# Image magnetic monopole of a point charge

A charge $q$ rests at height $d$ above the gapped surface of a topological insulator. The goal is the magnetic field it induces, expressed through image monopoles.

## 1. Premises and conventions

Gaussian units are used, with $\alpha=e^2/(\hbar c)$ and $e>0$. The interface is the plane $z=0$.

- **Region 1**, $z>0$: permittivity $\epsilon_1$, permeability $\mu_1$, axion angle $0$. The charge sits at $(0,0,d)$.
- **Region 2**, $z<0$: permittivity $\epsilon_2$, permeability $\mu_2$, axion angle $\theta$.

Both regions are insulating, isotropic, linear half-spaces with positive $\epsilon_i$ and $\mu_i$. The surface is gapped, its Fermi level lies in the gap, and its response is local and static. The fields $\mathbf E$ and $\mathbf B$ are the changes caused by the charge, so the field of any fixed spontaneous magnetisation is already subtracted.

The Lagrangian density, apart from the coupling to free charge and current, is

$$\mathcal L=\frac{1}{8\pi}\left(\epsilon E^2-\frac{B^2}{\mu}\right)+\frac{\beta}{4\pi}\,\mathbf E\cdot\mathbf B,\qquad \beta=\frac{\alpha\theta}{\pi}\ \ (z<0),\qquad \beta=0\ \ (z>0).$$

From here on, the letter $\beta$ denotes the value in region 2. In a time-reversal-invariant topological insulator $\theta$ is an odd multiple of $\pi$. The surface, where time reversal is broken, selects the multiple.

## 2. The field equations

Add the source terms $-\rho_f\phi+\mathbf j_f\cdot\mathbf A/c$ and use $\mathbf E=-\nabla\phi-\partial_t\mathbf A/c$, $\mathbf B=\nabla\times\mathbf A$. Variation of $\phi$ and $\mathbf A$ gives

$$\nabla\cdot\mathbf D=4\pi\rho_f,\qquad \nabla\times\mathbf H=\frac{4\pi}{c}\mathbf j_f+\frac1c\partial_t\mathbf D,$$

where $\mathbf D=4\pi\,\partial\mathcal L/\partial\mathbf E$ and $\mathbf H=-4\pi\,\partial\mathcal L/\partial\mathbf B$.

**Predict:** what does the $\mathbf E\cdot\mathbf B$ term add to $\mathbf D$ and to $\mathbf H$? Differentiate before reading on.

In region 2,

$$\mathbf D=\epsilon_2\mathbf E+\beta\mathbf B,\qquad \mathbf H=\frac{\mathbf B}{\mu_2}-\beta\mathbf E.$$

The signs are opposite because $\mathbf H$ carries a minus sign in its definition. In region 1, $\mathbf D=\epsilon_1\mathbf E$ and $\mathbf H=\mathbf B/\mu_1$.

The problem is static, and no free charge or current is placed on the interface. The surface Hall response is contained in the step of $\theta$. A thin pillbox and a thin loop across $z=0$ therefore give four conditions: $B_z$, $D_z$, $\mathbf E_\parallel$ and $\mathbf H_\parallel$ are continuous.

## 3. Where the Hall current hides

Write the continuity of $\mathbf H_\parallel$ in full:

$$\frac{\mathbf B_{1\parallel}}{\mu_1}-\frac{\mathbf B_{2\parallel}}{\mu_2}=-\beta\,\mathbf E_\parallel .$$

**Predict:** a jump of $\mathbf B_\parallel/\mu$ signals a surface current. Which way does it flow relative to $\mathbf E_\parallel$?

Ampère's law for a sheet current $\mathbf K$ reads $\hat{\mathbf z}\times(\mathbf B_1/\mu_1-\mathbf B_2/\mu_2)=4\pi\mathbf K/c$. Hence

$$\mathbf K=-\frac{c\beta}{4\pi}\,\hat{\mathbf z}\times\mathbf E_\parallel .$$

The current is perpendicular to the field: it is a Hall current. With $K_x=\sigma_{xy}E_y$, and since $(\hat{\mathbf z}\times\mathbf E)_x=-E_y$,

$$\sigma_{xy}=\frac{c\beta}{4\pi}=\frac{\theta}{2\pi}\frac{e^2}{h}.$$

For $\theta=\pi$ this is half a conductance quantum $e^2/h$. The field of a point charge is radial in the plane, so the Hall current circulates around the foot of the charge.

## 4. The trial fields

Let $\mathbf R_-$ be the vector from $(0,0,d)$ to the field point, and $\mathbf R_+$ the vector from $(0,0,-d)$. An image source must lie outside the region where its field is used.

**Predict:** where do the images for $z>0$ go, and where do those for $z<0$ go?

For $z>0$ they sit at $(0,0,-d)$:

$$\mathbf E_1=\frac{q}{\epsilon_1}\frac{\mathbf R_-}{R_-^3}+q'\frac{\mathbf R_+}{R_+^3},\qquad \mathbf B_1=g_1\frac{\mathbf R_+}{R_+^3}.$$

For $z<0$ they sit at $(0,0,d)$:

$$\mathbf E_2=\tilde q\,\frac{\mathbf R_-}{R_-^3},\qquad \mathbf B_2=g_2\frac{\mathbf R_-}{R_-^3}.$$

The strengths $q'$ and $\tilde q$ are defined as coefficients of $\mathbf E$, with no further division by a permittivity. Away from its source, each term has zero divergence and zero curl. The bulk equations therefore hold in both regions, including those for $\mathbf D$ and $\mathbf H$ in region 2, where $\beta$ is constant.

## 5. Matching at the interface

At $z=0$ and in-plane radius $\rho$, both distances equal $s=\sqrt{\rho^2+d^2}$. The normal component of $\mathbf R_-$ is $-d$, that of $\mathbf R_+$ is $+d$, and both radial components are $\rho$. After the common factors $d/s^3$ or $\rho/s^3$ are removed, the conditions become:

1. From $B_z$: $\;g_1=-g_2$.
2. From $\mathbf E_\parallel$: $\;\dfrac{q}{\epsilon_1}+q'=\tilde q$.
3. From $D_z$: $\;-q+\epsilon_1q'=-\epsilon_2\tilde q-\beta g_2=-\epsilon_2\tilde q+\beta g_1$.
4. From $\mathbf H_\parallel$: $\;\dfrac{g_1}{\mu_1}=\dfrac{g_2}{\mu_2}-\beta\tilde q$.

The radius $\rho$ has dropped out, so four constants satisfy the conditions on the whole plane.

**Predict:** which unknown is the convenient one to keep?

Keep $\tilde q$, and define $\nu=1/\mu_1+1/\mu_2$. Conditions 1 and 4 give

$$g_1=-\frac{\beta\tilde q}{\nu}.$$

Condition 2 gives $\epsilon_1q'=\epsilon_1\tilde q-q$. Insert both into condition 3:

$$(\epsilon_1+\epsilon_2)\tilde q-2q=-\frac{\beta^2}{\nu}\tilde q .$$

Multiplication by $\nu$ and collection of terms yield

$$\tilde q=\frac{2\nu q}{(\epsilon_1+\epsilon_2)\nu+\beta^2}.$$

The monopole strengths follow at once:

$$\boxed{\,g_1=-g_2=-\frac{2\beta q}{(\epsilon_1+\epsilon_2)\left(\dfrac1{\mu_1}+\dfrac1{\mu_2}\right)+\beta^2}\,}$$

The remaining electric image is

$$q'=\tilde q-\frac q{\epsilon_1}=\frac{q}{\epsilon_1}\,\frac{(\epsilon_1-\epsilon_2)\nu-\beta^2}{(\epsilon_1+\epsilon_2)\nu+\beta^2}.$$

**Predict:** what happens to the monopoles if the surface Hall conductivity changes sign?

Then $\theta\to-\theta$ and $\beta\to-\beta$. Both monopoles reverse, while $q'$ and $\tilde q$ stay the same because they contain $\beta^2$. At $\beta=0$ the monopoles vanish and the electric images of two ordinary dielectrics remain.

## 6. Is this the solution?

Consider two solutions with the same charge, with potentials that fall as $1/r$ and fields that fall as $1/r^2$. Their difference has no source. Call its fields $\mathbf E,\mathbf B,\mathbf D,\mathbf H$, with $\mathbf E=-\nabla\phi$ and $\mathbf B=\nabla\times\mathbf A$. Then

$$\mathbf E\cdot\mathbf D=-\nabla\cdot(\phi\mathbf D),\qquad \mathbf B\cdot\mathbf H=\nabla\cdot(\mathbf A\times\mathbf H).$$

The interface contributions cancel by the continuity conditions, with $\phi$ and $\mathbf A_\parallel$ chosen continuous. The contributions at infinity vanish by the assumed decay. Both integrals over all space are therefore zero.

**Predict:** what remains of the axion terms in the sum $\mathbf E\cdot\mathbf D+\mathbf B\cdot\mathbf H$?

They cancel, which leaves

$$\int\left(\epsilon E^2+\frac{B^2}{\mu}\right)d^3r=0 .$$

Since $\epsilon$ and $\mu$ are positive, the difference vanishes. The image fields are the unique solution in this class.

## 7. Rebuilding the monopole from the current

Take $\mu_1=\mu_2=1$, so that the Hall current is the sole source of $\mathbf B$. The radial field on the surface is $E_\rho=\tilde q\rho/s^3$, and Section 3 gives

$$K_\varphi=-\frac{c\beta\tilde q}{4\pi}\frac{\rho}{(\rho^2+d^2)^{3/2}} .$$

**Predict:** for $q>0$ and $\beta>0$, does the field on the axis above the surface point up or down?

Seen from above, the current runs clockwise, so the field points down. For its size, sum over rings. A ring of radius $\rho$ and current $K_\varphi\,d\rho$ contributes $2\pi\rho^2K_\varphi\,d\rho/[c(\rho^2+z^2)^{3/2}]$ at height $z$ on the axis:

$$B_z(z)=-\frac{\beta\tilde q}{2}\int_0^\infty\frac{\rho^3\,d\rho}{(\rho^2+d^2)^{3/2}(\rho^2+z^2)^{3/2}} .$$

For $z\neq d$ an antiderivative of the integrand is

$$\frac{(d^2+z^2)\rho^2+2d^2z^2}{(z^2-d^2)^2\sqrt{(\rho^2+d^2)(\rho^2+z^2)}} .$$

Its limits give $(d^2+z^2-2dz)/(z^2-d^2)^2=1/(z+d)^2$, and continuity covers $z=d$. Thus

$$B_z(z)=-\frac{\beta\tilde q}{2}\frac1{(z+d)^2}=\frac{g_1}{(z+d)^2},$$

because $\nu=2$ here. This is the field of a monopole $g_1$ at depth $d$, produced by a circulating current.

No magnetic charge has been created. The upper hemisphere at infinity carries outward flux $2\pi g_1$, and the lower one carries $2\pi g_2=-2\pi g_1$. The total is zero.

## 8. A charge in EuS on Bi₂Se₃

Consider a charge $q=+e$ in a EuS cap on Bi₂Se₃ at 4 K. This lies below the compiled Curie temperature of EuS, 16.6 K (arXiv:1003.2039). The model assumes that the exchange field gaps the surface with $\theta=\pi$, so $\beta=\alpha$. It treats each material as a half-space obeying the premises of Section 1.

The inputs are:

- Height: $d$ is 20 EuS lattice constants of 5.97 Å each (compiled value, Sci. Rep.), which gives 11.9 nm.
- Bi₂Se₃: $\epsilon_2$ = 113, the compiled static value at 300 K (Rakita 2019), assumed to apply at the temperature of the model.
- EuS: an assumed $\epsilon_1$ = 10.
- Permeabilities: an assumed $\mu_1$ = 1 for EuS and an assumed $\mu_2$ = 1 for Bi₂Se₃.

**Predict:** does the monopole strength depend on $d$?

It does not, since $d$ is absent from the boxed result. The model gives

$g_1/q$ = −5.93 × 10⁻⁵.

For the field in SI units, a Gaussian ratio $g_1/q$ corresponds to $B=(g_1/q)\,e/(4\pi\varepsilon_0c\,r^2)$, with $\varepsilon_0$ the vacuum permittivity. At the surface point directly below the charge, $r=d$ and

$B_z$ = −2.00 × 10⁻⁶ T.

The total circulating current is the integral of $|K_\varphi|$ over $\rho$. Since $\int_0^\infty\rho\,d\rho/s^3=1/d$, its SI form is

$$I=\frac{e^2}{2h}\,\frac{\tilde q}{q}\,\frac{e}{4\pi\varepsilon_0d},$$

which equals 3.80 × 10⁻⁸ A. The negative $B_z$ and the clockwise current agree with the sign found in Section 7. Reversing the surface Hall conductivity, $\theta=-\pi$, reverses both and leaves their magnitudes unchanged.

The in-plane radius $\rho$ is varied just above the interface, and the two components of $\mathbf B_1$ are plotted for $q=+e$ and $\theta=\pi$, with $d$ = 11.9 nm, $\epsilon_1$ = 10, $\epsilon_2$ = 113, $\mu_1$ = 1 and $\mu_2$ = 1 held fixed. The downward field is strongest directly below the charge, where the radial component vanishes. Away from that point $B_\rho$ is directed inward; it equals $B_z$ at $\rho=d$ and exceeds it in magnitude farther out, as for a negative monopole at depth $d$.

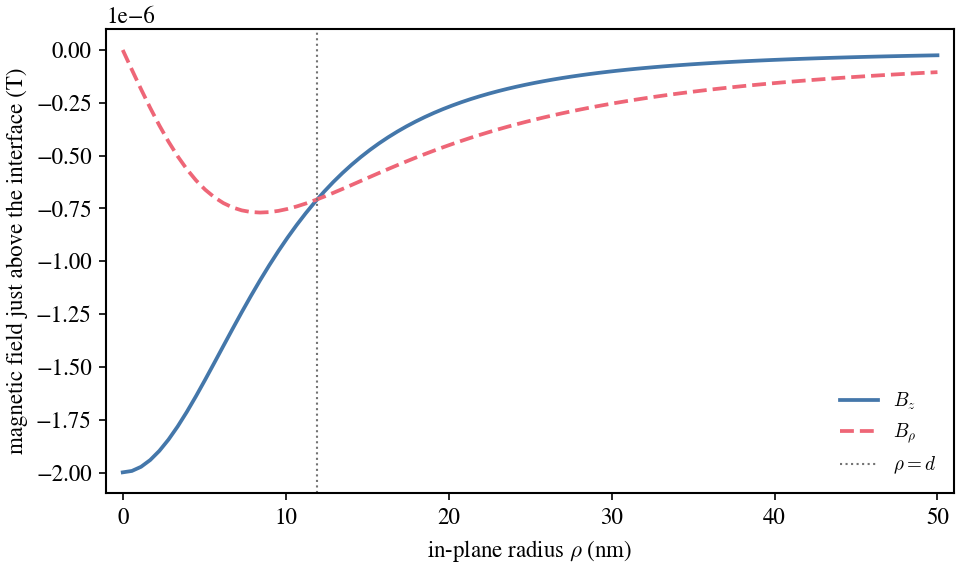

